Thermal field strength and retention of a 20 nm free layer

Problem

A CoFeB free layer is modelled as a macrospin: a disc of diameter d = 20 nm and thickness L = 1.5 nm at T = 300 K, uniformly magnetised along the unit vector m. Its volume is V and its moment is μ = M_s V. The following parameters are assumed, so the numerical results belong to the model and not to the material:

saturation magnetisation M_s = 10⁶ A/m
Gilbert damping α = 0.01
g-factor g = 2, with γ = gμ_B/ħ > 0
effective perpendicular anisotropy field, shape anisotropy included, B_K = 0.8 T

The energy is E = −½ μB_K m_z², with no applied field or current. All fields are in tesla, B = −(1/μ) ∂E/∂m, and k is the Boltzmann constant. The motion obeys the stochastic Landau-Lifshitz-Gilbert equation in Gilbert form,

dm/dt = −γ m × (B + b) + α m × dm/dt.  (1)

The thermal field b is Gaussian white noise with zero mean and

⟨b_i(t) b_j(t′)⟩ = 2D δ_ij δ(t − t′),  (2)

read in the Stratonovich sense, with D independent of m.

(a) Derive the Fokker-Planck equation for the density P(m, t) on the unit sphere.
(b) For any smooth, non-constant E(m), find the D for which P relaxes to the Boltzmann distribution.
(c) Evaluate 2D and the rms of one component of b averaged over a time step t_s = 1 ps.
(d) Find ⟨m_x² + m_y²⟩ from the equation linearised about m_z = 1, and compare it with the Boltzmann average.
(e) Find the retention time τ, defined as twice the mean time that m takes to first reach the equator from a pole. The factor 2 counts the equal chances of entering either well from the equator.

Solution

(a) Fokker-Planck equation

Stratonovich calculus keeps the ordinary chain rule. Since the right side of (1) is perpendicular to m, |m| = 1 is conserved. Take the cross product of m with (1), use m × (m × dm/dt) = −dm/dt, and insert the result back into (1):

dm/dt = −γ′ [m × (B + b) + α m × (m × (B + b))],  γ′ = γ/(1 + α²).  (3)

Let ∇ be the gradient on the sphere and e_j the Cartesian unit vectors. The tangential part of B is −∇E/μ, and that of e_j is ∇m_j = e_j − m_j m. Equation (3) becomes dm/dt = A + Σ_j g_j b_j, with

A = (γ′/μ)(m × ∇E − α∇E),
g_j = γ′(α∇m_j − m × ∇m_j).

For a Stratonovich equation with the noise (2), the Fokker-Planck equation is

∂P/∂t = −∇·J,  J = AP − D Σ_j g_j ∇·(g_j P).

The sum splits into two parts:

Σ_j g_j ∇·(g_j P) = P Σ_j g_j (∇·g_j) + Σ_j g_j (g_j·∇P).

For any smooth function u, ∇·(m × ∇u) = 0, and ∇²m_j = −2m_j. Hence ∇·g_j = −2αγ′m_j. The first part is then proportional to Σ_j m_j g_j, which is zero because a field along m exerts no torque.

The map b → Σ_j g_j b_j projects b onto the tangent plane, rotates it in that plane and multiplies its length by γ′√(1 + α²). The second part is therefore γ′²(1 + α²)∇P = γγ′∇P. Thus

∂P/∂t = −∇·(AP) + D_r ∇²P,  D_r = γγ′D,  (4)

where D_r is the rotational diffusion constant.

If (3) were read in the Itô sense, Itô's lemma would give d|m|²/dt = 2D Σ_j |g_j|² = 4D_r at |m| = 1, and m would leave the sphere.

(b) Strength of the thermal field

The Boltzmann density P₀ ∝ exp(−E/kT) satisfies P₀∇E = −kT∇P₀. Its current is

J₀ = −(γ′kT/μ) m × ∇P₀ + (αγ′kT/μ − D_r)∇P₀.

The first term, due to precession, has no divergence. Equation (4) gives

∂P₀/∂t = (D_r − αγ′kT/μ) ∇²P₀.

A function with ∇²P₀ = 0 over the whole sphere is constant, and P₀ is not constant. So P₀ is stationary when the bracket vanishes, and not otherwise:

D_r = αγkT/[(1 + α²)μ].  (5)

With D_r = γγ′D, the factor γ′ cancels and D = αkT/(γμ). The required correlation is

⟨b_i(t) b_j(t′)⟩ = [2αkT/(γM_s V)] δ_ij δ(t − t′).  (6)

To show relaxation, put f = P/P₀ and H = ∫P ln f dΩ, with both densities normalised. By Gibbs' inequality H ≥ 0, with equality at P = P₀. Under (5) the current is J = fJ₀ − D_r P₀∇f. Integration by parts gives dH/dt = ∫J·∇(ln f) dΩ. The term ∫J₀·∇f dΩ vanishes because ∇·J₀ = 0, which leaves

dH/dt = −D_r ∫P |∇ ln f|² dΩ ≤ 0.

H falls until f is constant, that is, until P = P₀. Equation (6) thus holds for a macrospin of fixed moment obeying (1), with white Stratonovich noise and any α > 0. It does not depend on the form of E.

(c) Numerical values

V = πd²L/4 = 4.71 × 10⁻²⁵ m³
μ = M_s V = 4.71 × 10⁻¹⁹ J/T
kT = 4.14 × 10⁻²¹ J
γ = 1.76 × 10¹¹ s⁻¹ T⁻¹

Then

2D = 2 × 0.01 × (4.14 × 10⁻²¹ J)/[(1.76 × 10¹¹ s⁻¹ T⁻¹)(4.71 × 10⁻¹⁹ J/T)] = 9.99 × 10⁻¹⁶ T² s.

The unit T² s, multiplied by the s⁻¹ of the delta function, gives the T² that (6) requires. From (5), D_r = 1.55 × 10⁷ s⁻¹.

The average of b_i over one step is (1/t_s)∫b_i dt. Integrating (2) over both times gives its variance, σ² = 2D t_s/t_s² = 2D/t_s, so

σ = √[2αkT/(γM_s V t_s)] = √[(9.99 × 10⁻¹⁶ T² s)/(1.00 × 10⁻¹² s)] = 31.6 mT.

These averages are independent Gaussian variables for different components and for steps that do not overlap. Their size scales as 1/√t_s, while 2D is independent of the step.

(d) Fluctuations in one well

The barrier between the poles is E_b = μB_K/2 = 1.88 × 10⁻¹⁹ J. The thermal stability factor is

Δ = E_b/kT = 45.5.

Put ψ = m_x + i m_y and keep terms of first order in ψ and b. With B = B_K m_z e_z, equation (3) becomes

dψ/dt = −γ′(α − i)B_K ψ + γ′(α − i)(b_x + i b_y).

The contribution of an earlier impulse to |ψ|² decays at the rate 2αγ′B_K. The two noise components together feed |ψ|² at the rate γ′²(1 + α²) × 4D = 4D_r. In the stationary state,

⟨|ψ|²⟩ = 4D_r/(2αγ′B_K) = 2kT/(μB_K) = 1/Δ = 0.0220.

The mean energy above the minimum is E_b⟨|ψ|²⟩ = kT, as equipartition requires for two quadratic degrees of freedom. Without linearisation, and with z = m_z, numerical integration of the Boltzmann average gives

⟨1 − z²⟩ = ∫₀¹ (1 − z²) exp(Δz²) dz / ∫₀¹ exp(Δz²) dz = 0.0222.

(e) Retention time

Precession about the z axis leaves z unchanged. Averaging (4) over the azimuth and using (5) gives

∂P/∂t = D_r ∂/∂z [(1 − z²) exp(Δz²) ∂/∂z (exp(−Δz²) P)].

The mean first-passage time t₁(z) to the equator obeys the adjoint (Pontryagin) equation

D_r exp(−Δz²) d/dz [(1 − z²) exp(Δz²) dt₁/dz] = −1,

with t₁(0) = 0 and t₁ regular at z = 1. Integrating first from z to 1 and then from 0 to 1 yields

τ = 2t₁(1) = (2/D_r) ∫₀¹ dz [exp(−Δz²)/(1 − z²)] ∫_z¹ exp(Δy²) dy.  (7)

For Δ ≫ 1, Laplace's method applies. The outer integral is dominated by z near 0, where the inner one tends to exp(Δ)/(2Δ), and the remaining Gaussian integral gives ½√(π/Δ). Since (5) can be written D_r = αγ′B_K/(2Δ),

τ ≈ [(1 + α²)/(αγB_K)] √(π/Δ) exp(Δ)
= (7.11 × 10⁻¹⁰ s) × 0.263 × 5.81 × 10¹⁹ = 1.09 × 10¹⁰ s.  (8)

Numerical integration of (7) gives τ = 1.11 × 10¹⁰ s, so (8) is lower by 2.2 percent for this model.

The retention time τ from (7) and from (8) is plotted on a logarithmic scale against the diameter d, at L = 1.5 nm and T = 300 K with the assumed parameters held fixed. Because Δ grows as d², τ rises ever more steeply with d and passes ten years just below the diameter of this layer, 20 nm. On this scale the two curves separate only below about 3 nm, where Δ < 1 and Laplace's method no longer applies.

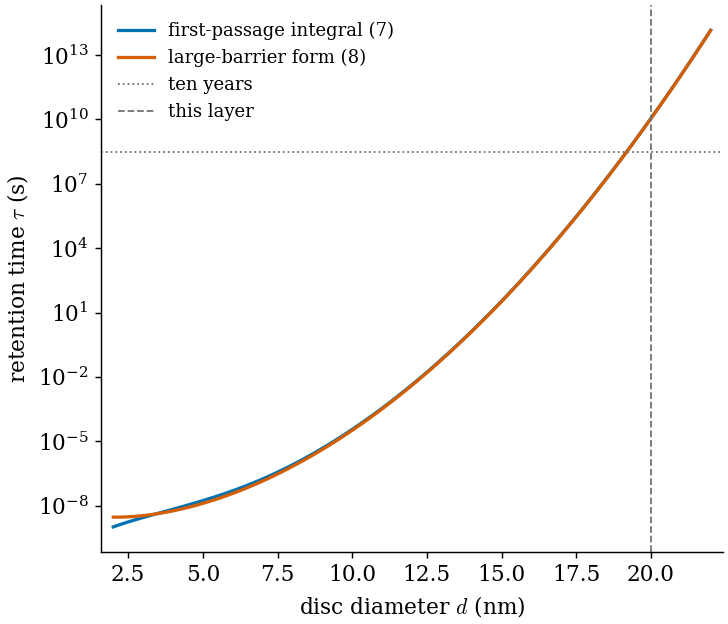

Temperature enters (1) through D alone. Omitting the factor 2 in (6) is therefore equivalent to halving T. It doubles Δ and, by (8), overestimates the retention time by the factor exp(Δ)/√2 = 4.1 × 10¹⁹.